# Exponential electroresistance of a ferroelectric tunnel barrier

## Problem

A ferroelectric film of thickness $d$ fills $0<x<d$ between electrode 1 ($x<0$) and electrode 2 ($x>d$). Reversing its polarisation changes its mean tunnel barrier by $\delta\phi$. Show that low-bias tunnelling gives, to leading order,

$$\ln\frac{R_{\rm off}}{R_{\rm on}}\simeq\frac{d}{\hbar}\sqrt{\frac{2m}{\phi}}\;\delta\phi ,$$

find the factor by which the sum over transverse momenta changes this expression, and determine how the ratio depends on thickness. Evaluate the result for a model $\mathrm{Hf_{0.5}Zr_{0.5}O_2}$ barrier.

**Premises**

1. The polarisation is uniform and normal to the film. Its value is $+P$ in one state and $-P$ in the other, with $P>0$ and the positive direction from electrode 1 to electrode 2. The remaining dielectric response of the film is linear, with relative permittivity $\epsilon_f$.
2. Electrode $i$ screens linearly, with screening length $\ell_i$ and relative permittivity $\epsilon_i$. Define $\lambda_i=\ell_i/\epsilon_i$ and number the electrodes so that $\lambda_1>\lambda_2$.
3. At $P=0$ and zero bias the barrier is flat: the conduction-band edge of the film lies at $\phi>0$ above the common Fermi level. Polarisation adds an electrostatic energy $u(x)$ to this edge, with $|u(x)|<\phi$.
4. Electrons in the film have an isotropic effective mass $m$. Tunnelling is elastic and conserves the transverse wave vector $\mathbf k$.
5. The transmission probability has the WKB form $T=C\,e^{-\Gamma}$. The prefactor $C$ is the same for all $\mathbf k$ and for both polarisation states.
6. The temperature is zero and the bias tends to zero. Both electrodes supply one propagating channel per spin at the Fermi level for each $\mathbf k$, so that the sum over channels extends over the whole $\mathbf k$ plane.

**Conventions.** The elementary charge is $e>0$, so an electron has charge $-e$. Energies are measured from the Fermi level. The electrostatic potential $V$ vanishes deep inside electrode 1. "Off" denotes the state of higher resistance. The symbol $\delta\phi$ is the full difference between the two mean barriers, off minus on, and $\phi$ is the value midway between them.

## Solution

### (a) Barrier change on reversal

Take the state $+P$. Let electrode 1 carry the screening charge $+\sigma$ per unit area and electrode 2 the charge $-\sigma$. Linear screening makes the displacement decay exponentially into each electrode:

$$D(x)=\begin{cases}\sigma e^{x/\ell_1}, & x<0\\ \sigma, & 0<x<d\\ \sigma e^{-(x-d)/\ell_2}, & x>d.\end{cases}$$

Gauss's law confirms the charges: $\int_{-\infty}^{0}D'\,dx=\sigma$ and $\int_d^\infty D'\,dx=-\sigma$. There is no free charge in the film, so $D$ is constant there.

In electrode $i$ the field is $D/(\epsilon_0\epsilon_i)$. Its integral over the electrode is

$$\frac{\sigma\ell_i}{\epsilon_0\epsilon_i}=\frac{\sigma\lambda_i}{\epsilon_0}.$$

In the film, $D=\epsilon_0\epsilon_fE+P$ gives

$$E_f=\frac{\sigma-P}{\epsilon_0\epsilon_f}.$$

At zero bias the Fermi levels coincide. Since the barrier is flat at $P=0$, there is no built-in potential difference, and the integral of the field through the whole stack vanishes:

$$\frac{\sigma(\lambda_1+\lambda_2)}{\epsilon_0}+\frac{(\sigma-P)d}{\epsilon_0\epsilon_f}=0 .$$

Multiplication by $\epsilon_0\epsilon_f$ and solution for $\sigma$ give

$$\sigma=P\,\frac{d}{d+d_0},\qquad d_0=\epsilon_f(\lambda_1+\lambda_2).\tag{1}$$

The potential at the first interface is $V(0)=-\sigma\lambda_1/\epsilon_0$. At the second it is $V(d)=+\sigma\lambda_2/\epsilon_0$, because the remaining drop $\sigma\lambda_2/\epsilon_0$ inside electrode 2 returns it to zero. The electron energy $u=-eV$ therefore has the end values

$$u(0)=\frac{e\sigma\lambda_1}{\epsilon_0},\qquad u(d)=-\frac{e\sigma\lambda_2}{\epsilon_0}.\tag{2}$$

The field in the film is uniform, so $u$ is linear in $x$ and its mean is half the sum of its end values:

$$\bar u=\frac1d\int_0^d u\,dx=\frac{e\sigma(\lambda_1-\lambda_2)}{2\epsilon_0}>0 .$$

All equations are linear in $P$. Reversal thus changes $u(x)$ into $-u(x)$, and the mean barrier changes from $\phi+\bar u$ to $\phi-\bar u$. The midpoint is $\phi$, and the difference is

$$\boxed{\;\delta\phi=2\bar u=\frac{eP(\lambda_1-\lambda_2)}{\epsilon_0}\,\frac{d}{d+d_0}\;}\tag{3}$$

The state $+P$ has the higher mean barrier. Part (d) shows that, for sufficiently small $P$, it is the off state.

### (b) One tunnelling channel

For an electron at the Fermi level with transverse wave vector of magnitude $k$, energy conservation in the film reads

$$0=\phi+u(x)+\frac{\hbar^2k^2}{2m}+\frac{\hbar^2k_x^2}{2m}.$$

Set $w=\hbar^2k^2/2m$ and $k_x=i\kappa$. Then $\kappa=\sqrt{2m[\phi+w+u(x)]}/\hbar$, and the WKB exponent is

$$\Gamma(w;P)=\frac{2\sqrt{2m}}{\hbar}\int_0^d\sqrt{\phi+w+u(x)}\;dx .\tag{4}$$

The radicand is positive because $|u|<\phi$ and $w\ge0$. The square root can therefore be expanded in $u$, which is proportional to $P$:

$$\sqrt{\phi+w+u}=\sqrt{\phi+w}+\frac{u}{2\sqrt{\phi+w}}+O(P^2).$$

Integration over $x$ turns $u$ into $\bar u\,d$. With $g=2d\sqrt{2m}/\hbar$,

$$\Gamma(w;P)=g\sqrt{\phi+w}+\frac{g\,\bar u}{2\sqrt{\phi+w}}+O(P^2).\tag{5}$$

The slope of $u(x)$ is absent from the first-order term. This justifies describing the tilted barrier by its mean height at this order.

For normal incidence, $w=0$. The difference $\Gamma(0;P)-\Gamma(0;-P)$ is an odd function of $P$, so its second-order term vanishes. Since $C$ cancels,

$$\ln\frac{T(-P)}{T(P)}=\Gamma(0;P)-\Gamma(0;-P)=\frac{g\,\bar u}{\sqrt\phi}+O(P^3).$$

Insertion of $\bar u=\delta\phi/2$ and $g$ gives

$$\boxed{\;\ln\frac{T_{\rm on}}{T_{\rm off}}=\frac d\hbar\sqrt{\frac{2m}{\phi}}\;\delta\phi+O(P^3)\;}\tag{6}$$

The factor 2 in the WKB exponent has cancelled the factor $1/2$ from the derivative of the square root.

### (c) Conductance of the whole junction

At zero temperature and small bias $V_b$, the states in an energy window $eV_b$ at the Fermi level carry the net current. The Landauer formula, with a factor 2 for spin, gives for area $A$

$$\frac{G}{A}=\lim_{V_b\to0}\frac{I}{AV_b}=\frac{2e^2}{h}\int\frac{d^2k}{(2\pi)^2}\,T(k).$$

The transmission depends on the magnitude of $\mathbf k$ alone. Since $d^2k=\pi\,d(k^2)$ after integration over angle and $k^2=2mw/\hbar^2$,

$$\frac{d^2k}{(2\pi)^2}=\frac{m}{2\pi\hbar^2}\,dw .$$

Hence

$$\frac{G(P)}{A}=\frac{2e^2}{h}\,\frac{mC}{2\pi\hbar^2}\,J(P),\qquad J(P)=\int_0^\infty e^{-\Gamma(w;P)}\,dw .\tag{7}$$

First evaluate $J(0)$. Put $y=\sqrt{\phi+w}$, so that $dw=2y\,dy$, and integrate by parts:

$$J(0)=2\int_{\sqrt\phi}^{\infty}y\,e^{-gy}\,dy=\frac{2}{g^2}(1+S)\,e^{-S},$$

where

$$S=g\sqrt\phi=\frac{2d\sqrt{2m\phi}}{\hbar}\tag{8}$$

is the exponent of the flat barrier at normal incidence. With $g^2=8md^2/\hbar^2$, the conductance at $P=0$ is

$$\frac{G(0)}{A}=\frac{e^2C}{4\pi h\,d^2}\,(1+S)\,e^{-S}.\tag{9}$$

Next find the first-order change. The integrand decays as $e^{-g\sqrt w}$ at large $w$, which permits expansion under the integral. Equation (5) gives

$$J(P)=J(0)-\frac{g\bar u}{2}\int_0^\infty\frac{e^{-g\sqrt{\phi+w}}}{\sqrt{\phi+w}}\,dw+O(P^2).$$

The same substitution reduces the remaining integral to

$$2\int_{\sqrt\phi}^\infty e^{-gy}\,dy=\frac2g\,e^{-S}.$$

The first-order change of $J$ is therefore $-\bar u\,e^{-S}$. Division by $J(0)$ yields

$$\frac{J(P)}{J(0)}=1-\frac{g^2\,\bar u}{2(1+S)}+O(P^2)
=1-\frac{S^2}{1+S}\,\frac{\bar u}{2\phi}+O(P^2),\tag{10}$$

where $g^2=S^2/\phi$ was used.

### (d) Resistance ratio

The resistance is $R=1/G$, and the factors in front of $J$ in (7) are the same in both states. Thus

$$L\equiv\ln\frac{R(P)}{R(-P)}=\ln J(-P)-\ln J(P).$$

Interchanging $P$ and $-P$ changes the sign of $L$, so $L$ is odd in $P$ and has no second-order term. Equation (10) contributes $S^2\bar u/[2\phi(1+S)]$ from each logarithm. With $2\bar u=\delta\phi$,

$$L=\frac{S^2}{1+S}\,\frac{\delta\phi}{2\phi}+O(P^3).$$

This first-order term is positive. For sufficiently small $P$ the state $+P$ is therefore the off state, as the labels above anticipated. Equation (8) gives

$$\frac{S}{2\phi}=\frac d\hbar\sqrt{\frac{2m}{\phi}},$$

and hence

$$\boxed{\;\ln\frac{R_{\rm off}}{R_{\rm on}}=\frac{S}{1+S}\;\frac d\hbar\sqrt{\frac{2m}{\phi}}\;\delta\phi+O(P^3)\;}\tag{11}$$

The factor $S/(1+S)$ comes from the sum over transverse momenta. Oblique electrons meet the larger effective barrier $\phi+w$, and by (5) their exponent responds less to $\bar u$. The factor tends to 1 for $S\to\infty$. In that limit the first-order coefficient becomes the one stated in the problem:

$$\ln\frac{R_{\rm off}}{R_{\rm on}}\simeq\frac d\hbar\sqrt{\frac{2m}{\phi}}\;\delta\phi\qquad(S\gg1,\ \text{first order in }P).\tag{12}$$

**Check by a uniform shift.** Equation (9) gives $\ln R=S-\ln(1+S)+\text{const}$ at fixed $d$. Since $dS/d\phi=S/(2\phi)$,

$$\frac{d\ln R}{d\phi}=\left(1-\frac1{1+S}\right)\frac{S}{2\phi}=\frac{S}{1+S}\,\frac{S}{2\phi}.$$

Multiplication by $\delta\phi$ reproduces the first-order term of (11).

### (e) Dependence on thickness

Let $L_1$ denote the first-order term in (11), and define $\kappa_0=\sqrt{2m\phi}/\hbar$, so that $S=2\kappa_0d$.

**Fixed barrier change.** Keep $\phi$, $m$ and $\delta\phi$ fixed. Polynomial division gives $S^2/(1+S)=S-1+1/(1+S)$, and therefore

$$L_1=\frac{\delta\phi}{\phi}\left[\kappa_0d-\frac12+\frac{1}{2(1+2\kappa_0d)}\right].$$

For $\kappa_0d\gg1$ the last term drops out, and

$$e^{L_1}\to e^{-\delta\phi/2\phi}\,\exp\!\left(\frac{\kappa_0\,\delta\phi}{\phi}\,d\right).\tag{13}$$

The first-order law thus describes exponential growth of the resistance ratio with thickness. Its rate is

$$\frac{\kappa_0\,\delta\phi}{\phi}=\frac1\hbar\sqrt{\frac{2m}{\phi}}\,\delta\phi .$$

**Fixed polarisation.** If $P$ and the electrodes are fixed instead, (3) makes $\delta\phi$ itself depend on $d$. Write $\delta\phi=\delta\phi_\infty\,d/(d+d_0)$ with $\delta\phi_\infty=eP(\lambda_1-\lambda_2)/\epsilon_0$. Then

$$L_1=\frac{\delta\phi_\infty}{2\phi}\,\frac{d}{d+d_0}\,\frac{S^2}{1+S}.$$

Both $d/(d+d_0)$ and $S^2/(1+S)$ increase with $d$, so the ratio $e^{L_1}$ does too. For large $d$, use $d/(d+d_0)=1-d_0/d+O(d^{-2})$ and $S^2/(1+S)=2\kappa_0d-1+O(d^{-1})$. Their product is $2\kappa_0(d-d_0)-1+O(d^{-1})$, so that

$$L_1\to\frac{\delta\phi_\infty}{\phi}\left[\kappa_0(d-d_0)-\frac12\right].\tag{14}$$

The growth is again exponential at large thickness, now with the saturated change $\delta\phi_\infty$ in the rate. The factor $d/(d+d_0)$ enters (14) as a reduction of the thickness by $d_0$.

### (f) Numerical illustration

The given data are a barrier thickness $d$ = 2.5 nm and an effective mass of 0.2 electron masses. The other parameters are assumed for the model:

| Assumed parameter | Value |
|---|---|
| midpoint barrier $\phi$ | 1.0 eV |
| polarisation $P$ | 0.1 C/m² |
| relative permittivity $\epsilon_f$ | 30 |
| $\lambda_1$ | 0.04 nm |
| $\lambda_2$ | 0.01 nm |

**Barrier change.** Equation (1) gives $d_0$ = 1.50 nm and $\sigma$ = 0.0625 C/m². Equation (3) then gives

$\delta\phi$ = 0.212 eV.

The largest electrostatic energy in the film is $u(0)$ = 0.282 eV. It is smaller than $\phi$, as premise 3 requires.

**Exponent.** Equation (8) gives $S$ = 11.5, and the transverse factor is $S/(1+S)$ = 0.920.

**Resistance ratio.** The results are:

| Expression | $\ln(R_{\rm off}/R_{\rm on})$ | $R_{\rm off}/R_{\rm on}$ |
|---|---|---|
| leading law (12) | 1.21 | 3.36 |
| with transverse momenta, (11) | 1.12 | 3.05 |
| numerical integration of (4) and (7) | 1.12 | 3.07 |

The numerical integration keeps the tilted profile (2) and all orders in $P$, and runs to $w=8\phi$. Its logarithm agrees with the first-order result (11) to within 1%. For this model barrier, polarisation reversal therefore changes the low-bias resistance by a factor of **3.07**.

The logarithm of the resistance ratio, $\ln(R_{\rm off}/R_{\rm on})$, is plotted against thickness at fixed polarisation $P$ = 0.1 C/m² and midpoint barrier $\phi$ = 1.0 eV, with the effective mass, $\epsilon_f$, $\lambda_1$ and $\lambda_2$ also kept at the values above. The sum over transverse momenta places the first-order result (11) slightly below the leading law (12). With increasing thickness, (11) approaches the straight line (14) from above, which corresponds to exponential growth of the ratio itself.

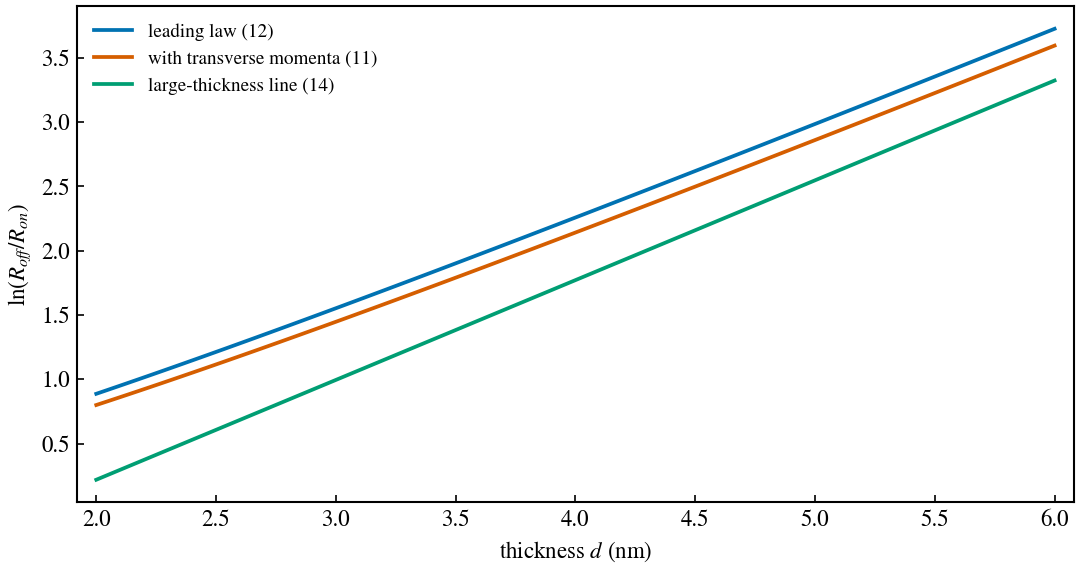

